An isolated atomic level holds one electron on average, and two electrons on it repel with energy $U$. The repulsion gives each electron a self-energy $r/(i\omega)$, which splits the level into two at $\pm\sqrt r$. The figure compares the exact $r$ with three approximations ($k_B=1$). IPT is second order in the bare $U$. GW uses a screened repulsion $W$, here in its spin-independent form, computed from the non-interacting propagator $G_0$. The red curve puts the exact $W$ into the same GW diagram.

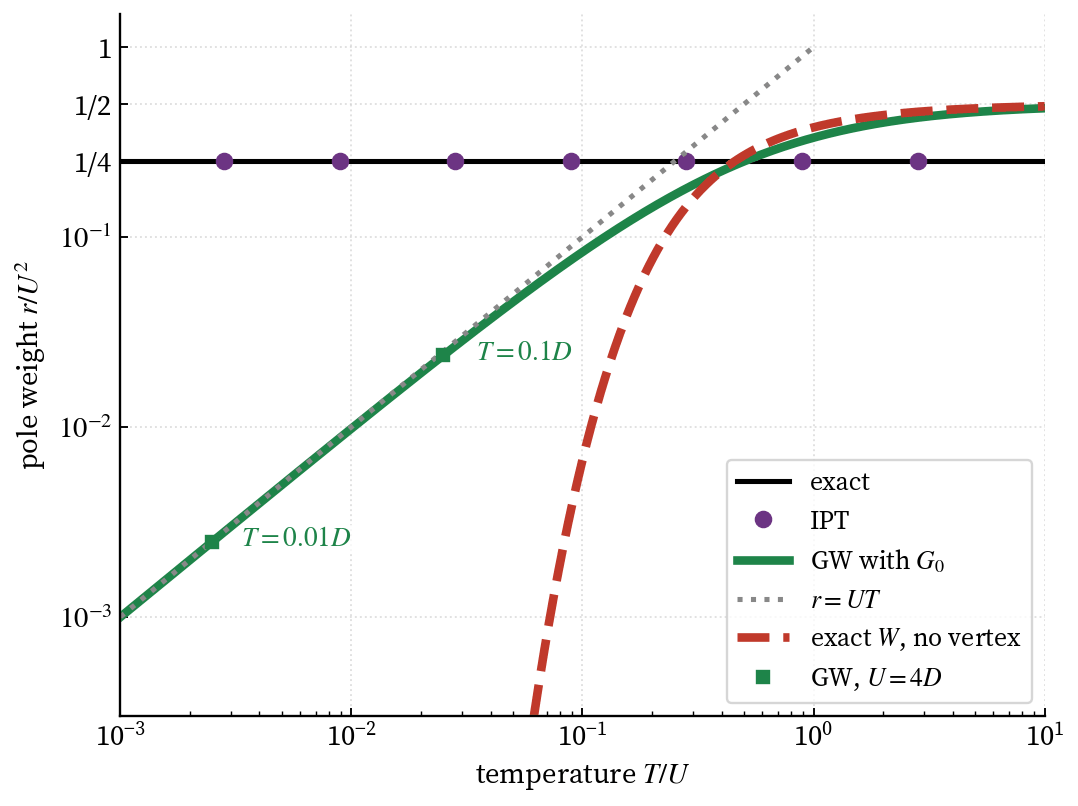

**Exercise**

1. What level separation does the black line give, and does IPT preserve it?
2. By what factor does the GW separation change on cooling from $T/U=10^{-2}$ to $10^{-3}$?
3. At $T/U=10^{-1}$, does the exact $W$ repair GW?
4. The red height equals the charge variance $\langle(\delta n)^2\rangle$. The exact height is $\tfrac14[\langle(\delta n)^2\rangle+\langle m^2\rangle]$, with $m=n_\uparrow-n_\downarrow$. What fraction of the exact weight comes from spin where red crosses black?

**Solution**

1. The black height gives $\sqrt r=U/2$, so the separation is $U$ at every temperature. The purple points lie on the line, an agreement special to half filling.

2. Green follows the dotted line here, so $r=UT$ and the separation is $2\sqrt{UT}$. It shrinks by $\sqrt{10}\approx3.2$, from $0.2U$ to about $0.06U$.

3. No. Red lies near $0.007$ and green near $0.08$, so the better $W$ leaves less than a tenth of the GW weight. The missing part must come from outside $W$, from a vertex correction to the diagram.

4. At the crossing $\langle(\delta n)^2\rangle=\tfrac14$. The bracket must equal 1, so $\langle m^2\rangle=\tfrac34$, and spin supplies three quarters of the exact weight. Red reaches the right height by counting charge four times too strongly and omitting spin. Follow red to the left: charge fluctuations die out, and spin takes over the whole weight. That is what the vertex correction must carry.